# Partial particle–hole transformation and η pseudospin

## Conventions and statement

A finite lattice has $L$ sites with one orbital each. The Hubbard Hamiltonian is

$$
H(U)=\sum_{\sigma}T_\sigma+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad T_\sigma=\sum_{ij}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}.
$$

The matrix $h$ is real, symmetric and the same for both spins. The lattice is bipartite: with $\varepsilon_i=+1$ on one sublattice and $\varepsilon_i=-1$ on the other,

$$
\varepsilon_i h_{ij}\varepsilon_j=-h_{ij}. \tag{1}
$$

Setting $i=j$ in (1) gives $h_{ii}=0$, so $\operatorname{tr}h=0$. The particle numbers are $N_\sigma=\sum_i n_{i\sigma}$ and $N=N_\uparrow+N_\downarrow$, and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The symbol $E(N_\uparrow,N_\downarrow;U)$ stands for the list of eigenvalues of $H(U)$ in a sector, with multiplicities. Adding a number to the list shifts every entry.

Define the pseudospin operators

$$
\eta^+=\sum_i\varepsilon_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow},\qquad \eta^-=(\eta^+)^\dagger,\qquad \eta^z=\tfrac12(N-L),
$$

and the operators for uniform on-site (s-wave) pairing and for staggered charge,

$$
K^+=\sum_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow},\quad K^-=(K^+)^\dagger,\quad K^x=\tfrac12(K^++K^-),\quad K^z=\tfrac12\sum_i\varepsilon_i(n_i-1).
$$

Three statements are to be derived.

**(a)** $E(N_\uparrow,N_\downarrow;U)=E(N_\uparrow,L-N_\downarrow;-U)+UN_\uparrow$.

**(b)** $[H(U)-\mu N,\eta^+]=(U-2\mu)\,\eta^+$.

**(c)** At $\mu=U/2$, put $\mathcal H=H(U)-\tfrac12UN$. The Gibbs state of $\mathcal H$ is half filled, $\langle N\rangle=L$, and pairing and charge order are degenerate in the sense that, for $0\le\tau\le\beta$,

$$
\operatorname{Tr}\!\left[e^{-(\beta-\tau)\mathcal H}K^xe^{-\tau\mathcal H}K^x\right]=\operatorname{Tr}\!\left[e^{-(\beta-\tau)\mathcal H}K^ze^{-\tau\mathcal H}K^z\right]. \tag{2}
$$

## First derivation: a unitary map of operators

**The map.** Let

$$
d_{i\uparrow}=c_{i\uparrow},\qquad d_{i\downarrow}=\varepsilon_i c^\dagger_{i\downarrow}.
$$

These operators obey the canonical anticommutation relations; for example,

$$
\{d_{i\downarrow},d^\dagger_{j\downarrow}\}=\varepsilon_i\varepsilon_j\{c^\dagger_{i\downarrow},c_{j\downarrow}\}=\delta_{ij}.
$$

For finitely many modes, the irreducible representation of these relations is unique up to unitary equivalence. Both sets of operators act on the same space of dimension $4^L$, which is the dimension of that representation. Hence a unitary $W$ exists with $Wc_{i\sigma}W^\dagger=d_{i\sigma}$.

The operators $d_{i\sigma}$ annihilate the state in which every down orbital is filled and every up orbital is empty. A down electron missing from this state is a particle of the new description.

**The Hamiltonian.** The up hopping is unchanged. The down hopping becomes, by (1),

$$
WT_\downarrow W^\dagger=\sum_{ij}h_{ij}\varepsilon_i\varepsilon_j\,c_{i\downarrow}c^\dagger_{j\downarrow}
=-\sum_{ij}h_{ij}\,c_{i\downarrow}c^\dagger_{j\downarrow}
=-\operatorname{tr}h+\sum_{ij}h_{ij}\,c^\dagger_{j\downarrow}c_{i\downarrow}.
$$

The trace vanishes and $h$ is symmetric, so the right side is $T_\downarrow$. The density becomes

$$
Wn_{i\downarrow}W^\dagger=c_{i\downarrow}c^\dagger_{i\downarrow}=1-n_{i\downarrow}.
$$

The interaction therefore turns into $U\sum_i n_{i\uparrow}(1-n_{i\downarrow})$, and

$$
WH(U)W^\dagger=H(-U)+UN_\uparrow. \tag{3}
$$

**Energies.** Let $\psi$ be an eigenstate of $H(U)$ with energy $E$ and numbers $(N_\uparrow,N_\downarrow)$. Since $WN_\downarrow W^\dagger=L-N_\downarrow$, the state $W\psi$ has numbers $(N_\uparrow,L-N_\downarrow)$. By (3) it is an eigenstate of $H(-U)$ with energy $E-UN_\uparrow$. The map $W$ is invertible, so it pairs the two sectors with their multiplicities. This is (a).

**Spin becomes pseudospin.** The spin raising operator is $S^+=\sum_i c^\dagger_{i\uparrow}c_{i\downarrow}$, and

$$
WS^+W^\dagger=\sum_i\varepsilon_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}=\eta^+.
$$

The operator $S^+$ commutes with $H(-U)$. For the hopping,

$$
[T_\uparrow+T_\downarrow,S^+]=\sum_{ij}h_{ij}c^\dagger_{i\uparrow}c_{j\downarrow}-\sum_{ij}h_{ij}c^\dagger_{i\uparrow}c_{j\downarrow}=0.
$$

For the interaction, $n_{i\uparrow}n_{i\downarrow}c^\dagger_{i\uparrow}c_{i\downarrow}=0$ because the site has no down electron left, and $c^\dagger_{i\uparrow}c_{i\downarrow}n_{i\uparrow}n_{i\downarrow}=0$ because the up orbital is already filled.

Replacing $U$ by $-U$ in (3) gives $H(U)=W[H(-U)+UN_\uparrow]W^\dagger$, since $W$ leaves $N_\uparrow$ unchanged. Likewise $N=W[N_\uparrow+L-N_\downarrow]W^\dagger$. With $[N_\uparrow,S^+]=S^+$ and $[N_\downarrow,S^+]=-S^+$,

$$
[H(U)-\mu N,\eta^+]=W\,[H(-U)+UN_\uparrow-\mu(N_\uparrow-N_\downarrow),\,S^+]\,W^\dagger=(U-2\mu)\eta^+,
$$

which is (b).

**Rotation of charge order into pairing.** At $\mu=U/2$ the same substitutions give

$$
\mathcal H=W\left[H(-U)+\tfrac12U(N_\uparrow+N_\downarrow)-\tfrac12UL\right]W^\dagger.
$$

The bracket commutes with $S^+$, with its adjoint $S^-$, and hence with $S^y$. The unitary $R=W e^{-i\pi S^y/2}W^\dagger$ therefore commutes with $\mathcal H$.

A rotation by $\pi/2$ about $y$ takes each $S^z_i$ to $S^x_i$. The map $W$ takes $S^z_i=\tfrac12(n_{i\uparrow}-n_{i\downarrow})$ to $\tfrac12(n_i-1)$ and $S^+_i$ to $\varepsilon_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$. Multiplying by $\varepsilon_i$ and summing, the staggered spin components $\sum_i\varepsilon_iS^z_i$ and $\sum_i\varepsilon_iS^x_i$ go to $K^z$ and $K^x$. Thus

$$
RK^zR^\dagger=K^x,\qquad R\mathcal HR^\dagger=\mathcal H.
$$

Inserting $R^\dagger R=1$ in the right side of (2) gives the left side. The square $R^2$ is a rotation by $\pi$, which reverses $\eta^z$. Hence $\langle\eta^z\rangle=0$, so $\langle N\rangle=L$. This completes (c).

## Second derivation: determinants and commutators

This route uses no unitary map of the Fock space. Statement (a) comes from a determinant identity for $L\times L$ matrices, and (b) and (c) come from commutators.

**A sum over paths of up electrons.** Define

$$
Z(z_\uparrow,z_\downarrow;U)=\operatorname{Tr}\,z_\uparrow^{N_\uparrow}z_\downarrow^{N_\downarrow}e^{-\beta H(U)},\qquad z_\sigma>0.
$$

With $\Delta=\beta/M$ and $D=\sum_i n_{i\uparrow}n_{i\downarrow}$, the Lie–Trotter formula for finite matrices reads

$$
e^{-\beta H(U)}=\lim_{M\to\infty}\left(e^{-\Delta T_\uparrow}e^{-\Delta T_\downarrow}e^{-\Delta UD}\right)^M.
$$

After each factor $e^{-\Delta T_\uparrow}$, insert a complete set of up occupations $n(k)$, $k=1,\dots,M$. A closed path of occupations has the weight

$$
P=\prod_k\langle n(k-1)|e^{-\Delta T_\uparrow}|n(k)\rangle,\qquad n(0)=n(M).
$$

This weight does not contain $U$, and it vanishes unless all $n(k)$ have the same number $N_\uparrow$.

For a given path, the down electrons see exponentials of one-body operators. The trace of a product of such exponentials over the fermionic Fock space is a determinant:

$$
\operatorname{Tr}_\downarrow(\cdots)=\det(1+z_\downarrow B_U),\qquad B_U=\prod_{k=1}^{M}e^{-\Delta h}e^{-\Delta U\nu_k},
$$

where $\nu_k$ is the diagonal matrix of the numbers $n_i(k)$ and the product runs from left to right.

**The determinant identity.** Since $\operatorname{tr}h=0$ and $\operatorname{tr}\nu_k=N_\uparrow$,

$$
\det B_U=e^{-\beta UN_\uparrow}.
$$

Factor out $z_\downarrow B_U$:

$$
\det(1+z_\downarrow B_U)=z_\downarrow^L\,e^{-\beta UN_\uparrow}\det(1+z_\downarrow^{-1}B_U^{-1}).
$$

Transposing $B_U^{-1}$ leaves the determinant unchanged and restores the original order of the factors, because $h$ and $\nu_k$ are symmetric:

$$
(B_U^{-1})^{\mathsf T}=\prod_{k=1}^{M}e^{+\Delta h}e^{+\Delta U\nu_k}.
$$

Conjugation with the diagonal matrix of the signs $\varepsilon_i$ turns $h$ into $-h$ by (1) and leaves $\nu_k$ alone. The result is $B_{-U}$, so

$$
\det(1+z_\downarrow B_U)=z_\downarrow^L\,e^{-\beta UN_\uparrow}\det(1+z_\downarrow^{-1}B_{-U}). \tag{4}
$$

**Energies.** Identity (4) holds path by path. Summing with the weights $z_\uparrow^{N_\uparrow}P$ and letting $M\to\infty$ gives

$$
Z(z_\uparrow,z_\downarrow;U)=z_\downarrow^L\,Z(z_\uparrow e^{-\beta U},z_\downarrow^{-1};-U). \tag{5}
$$

Both sides are polynomials in $z_\uparrow$ and $z_\downarrow$. Equating coefficients of $z_\uparrow^{N_\uparrow}z_\downarrow^{N_\downarrow}$,

$$
\operatorname{Tr}_{N_\uparrow,N_\downarrow}e^{-\beta H(U)}=e^{-\beta UN_\uparrow}\operatorname{Tr}_{N_\uparrow,L-N_\downarrow}e^{-\beta H(-U)}.
$$

This holds for every $\beta>0$. A finite sum of exponentials in $\beta$ determines its exponents and their multiplicities, so (a) follows.

**The ladder operator.** From the anticommutation relations,

$$
[T_\uparrow+T_\downarrow,\eta^+]=\sum_{ij}h_{ij}\varepsilon_j\left(c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}+c^\dagger_{j\uparrow}c^\dagger_{i\downarrow}\right)
=\sum_{ij}h_{ij}(\varepsilon_i+\varepsilon_j)\,c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}=0.
$$

The second step exchanges $i$ and $j$ in the second term. The last step uses (1): $h_{ij}$ is nonzero only if $\varepsilon_i=-\varepsilon_j$.

On one site, $n_{i\uparrow}n_{i\downarrow}$ multiplies $c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$ by one from the left and by zero from the right. Hence $[UD,\eta^+]=U\eta^+$. A pair carries two particles, so $[N,\eta^+]=2\eta^+$. Adding the pieces gives (b).

**Pairing and charge order.** Let $J^+_i=\varepsilon_i c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$, $J^-_i=(J_i^+)^\dagger$ and $J^z_i=\tfrac12(n_i-1)$. On a site,

$$
\tfrac12[J_i^+,J_i^-]=\tfrac12\left(n_{i\uparrow}n_{i\downarrow}-(1-n_{i\uparrow})(1-n_{i\downarrow})\right)=J_i^z,\qquad [J_i^z,J_i^\pm]=\pm J_i^\pm,
$$

and operators $J$ of different sites commute. Since $\eta=\sum_iJ_i$ and $K=\sum_i\varepsilon_iJ_i$, component by component,

$$
\tfrac12[\eta^-,K^+]=-K^z,\quad[\eta^-,K^z]=K^-,\quad\tfrac12[\eta^+,K^-]=K^z,\quad[\eta^+,K^z]=-K^+. \tag{6}
$$

At $\mu=U/2$, (b) and its adjoint say that $\eta^\pm$ commute with $\mathcal H$. Write $\langle A;B\rangle=\operatorname{Tr}[e^{-(\beta-\tau)\mathcal H}Ae^{-\tau\mathcal H}B]$. The trace is cyclic and $\eta^\pm$ pass through the exponentials, so

$$
\langle[\eta^\pm,A];B\rangle+\langle A;[\eta^\pm,B]\rangle=0.
$$

Take $\eta^-$ with $A=K^+$, $B=K^z$, and then $\eta^+$ with $A=K^-$, $B=K^z$. By (6),

$$
\langle K^+;K^-\rangle=2\langle K^z;K^z\rangle,\qquad \langle K^-;K^+\rangle=2\langle K^z;K^z\rangle.
$$

Particle-number conservation removes $\langle K^+;K^+\rangle$ and $\langle K^-;K^-\rangle$. Therefore

$$
\langle K^x;K^x\rangle=\tfrac14\left(\langle K^+;K^-\rangle+\langle K^-;K^+\rangle\right)=\langle K^z;K^z\rangle,
$$

which is (2). The Gibbs average of $[\eta^+,\eta^-]=2\eta^z$ vanishes for the same reason, so $\langle N\rangle=L$. This completes (c).

## What each route assumes

Both routes assume a finite lattice, a real symmetric hopping matrix that is equal for the two spins and obeys (1), and the same $U$ on every site. Statement (c) also assumes $\mu=U/2$ and the Gibbs state of $\mathcal H$.

The first route further assumes the uniqueness theorem for the canonical anticommutation relations with finitely many modes. It takes (b) and (c) from the spin-rotation symmetry of $H(-U)$.

The second route assumes the Lie–Trotter formula, the determinant formula for traces of one-body exponentials, and the fact that traces at all $\beta>0$ fix a finite spectrum. Its commutator part assumes the anticommutation relations, the cyclic property of the trace and conservation of $N$.

For (a) alone, neither route uses (1) for the up electrons: their hopping passes unchanged through (3), and in the second route it enters through the weights $P$, which are the same for both sides of (5).

## Full spectrum of the Hubbard dimer

Consider a model of two equivalent defect orbitals in a gate oxide. The hopping element is $h_{12}=h_{21}=-t$ with an assumed $t=$ 50 meV, and the assumed interactions are $U=+4t$ and $U=-4t$. Here $L=2$, $\varepsilon_1=+1$ and $\varepsilon_2=-1$.

**Diagonalisation.** One electron has energies $\mp t$. With three electrons, the spin species with one electron moves over two sites that the other species fills, so the energies are $U\mp t$. Two electrons of equal spin have energy 0, and four electrons have energy $2U$. For one up and one down electron, use

$$
|s\rangle=\tfrac1{\sqrt2}(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow})|0\rangle,\qquad
|d_\pm\rangle=\tfrac1{\sqrt2}(c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow})|0\rangle,
$$

and the triplet state with $S^z=0$, which has energy 0. The hopping couples $|s\rangle$ and $|d_+\rangle$ with matrix element $-2t$ and annihilates $|d_-\rangle$. Thus $|d_-\rangle$ has energy $U$, and the other two energies are

$$
\tfrac U2\pm r,\qquad r=\sqrt{\tfrac{U^2}{4}+4t^2}.
$$

The table lists all $4^2$ states. The labels $\eta$ and $S$ are the pseudospin and spin quantum numbers.

| $N$ | States | $(\eta,S)$ | $E$ | $E$ at $U=+4t$ (meV) | $E$ at $U=-4t$ (meV) |
|---|---|---|---|---|---|
| 0 | 1 | $(1,0)$ | $0$ | 0 | 0 |
| 1 | 2 | $(\tfrac12,\tfrac12)$ | $-t$ | −50.0 | −50.0 |
| 1 | 2 | $(\tfrac12,\tfrac12)$ | $+t$ | 50 | 50 |
| 2 | 3 | $(0,1)$ | $0$ | 0 | 0 |
| 2 | 1 | $(1,0)$ | $U$ | 200 | −200 |
| 2 | 1 | $(0,0)$ | $U/2-r$ | −41.4 | −241 |
| 2 | 1 | $(0,0)$ | $U/2+r$ | 241 | 41.4 |
| 3 | 2 | $(\tfrac12,\tfrac12)$ | $U-t$ | 150 | −250 |
| 3 | 2 | $(\tfrac12,\tfrac12)$ | $U+t$ | 250 | −150 |
| 4 | 1 | $(1,0)$ | $2U$ | 400 | −400 |

**The energy relation.** The sector $(1,1)$ maps to itself. Its lowest energy at $U=+4t$ is the lowest energy at $U=-4t$ raised by $4t$: −241 meV plus 200 meV gives −41.4 meV. The triplet energy 0 at $U=+4t$ comes from the energy $-4t$ of $|d_-\rangle$ at $U=-4t$. The sector $(2,0)$ maps to $(2,2)$, and $0=2(-U)+2U$.

**The pseudospin multiplets.** Acting on the empty state, $\eta^+$ gives $\sqrt2\,|d_-\rangle$ and then the full state, with energies $0$, $U$, $2U$. Acting on the one-electron states, it gives the three-electron states at $U\mp t$. After subtraction of $UN/2$, each multiplet has one energy: $0$ for the pseudospin triplet, $-U/2\mp t$ for the doublets, $-U$ for the spin triplet, and $-U/2\mp r$ for the two states with $\eta=S=0$.

Because $r>|U|/2$ and $r\ge2t$, the lowest of these is $-U/2-r$ for either sign of $U$. The ground state $|g\rangle$ of $\mathcal H$ is thus unique and has $N=2$. The eigenvector of the two-state problem contains $|d_+\rangle$ with the probability

$$
w=\tfrac12\left(1-\frac{U}{2r}\right).
$$

**Pairing against charge order.** The charge operator gives $K^z|d_+\rangle=|d_-\rangle$. The pairing operator gives $K^x|d_+\rangle=|p\rangle$, where $|p\rangle$ is the normalised sum of the empty state and the full state $c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle$. Both operators annihilate $|s\rangle$, and both return their new state to $|d_+\rangle$. In the bases $(|s\rangle,|d_+\rangle,|d_-\rangle)$ and $(|s\rangle,|d_+\rangle,|p\rangle)$, the operators $\mathcal H-\lambda K^z$ and $\mathcal H-\lambda K^x$ have the same matrix,

$$
\begin{pmatrix}-U&-2t&0\\-2t&0&-\lambda\\0&-\lambda&0\end{pmatrix}.
$$

Hence $\langle g|(K^x)^2|g\rangle=\langle g|(K^z)^2|g\rangle=w$. This is 0.146 at $U=+4t$ and 0.854 at $U=-4t$.

For small $\lambda$, second-order perturbation theory lowers the ground energy by $\tfrac12\chi\lambda^2$. The intermediate state lies $r+U/2$ above $|g\rangle$, so pairing and charge order share the susceptibility

$$
\chi=\frac{2w}{r+U/2}.
$$

In this model $\chi$ is 1.21 eV$^{-1}$ at $U=+4t$ and 41.2 eV$^{-1}$ at $U=-4t$. Attraction enlarges both responses, and it enlarges them equally.

$U/t$ is varied in the figure at fixed $t=$ 50 meV, and the susceptibility $\chi$ shared by pairing and charge order is shown on a logarithmic scale. It falls steadily from the attractive to the repulsive side; the vertical lines mark the two interactions used above.

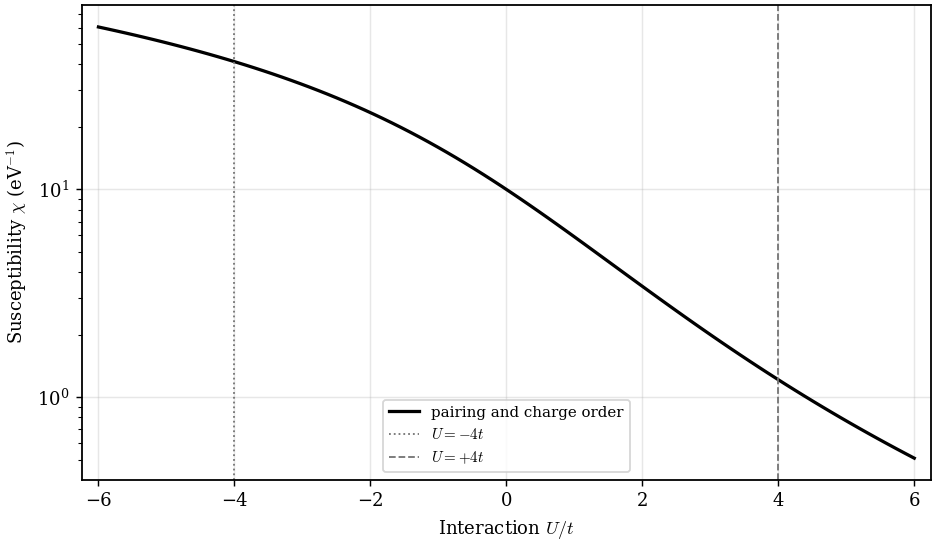

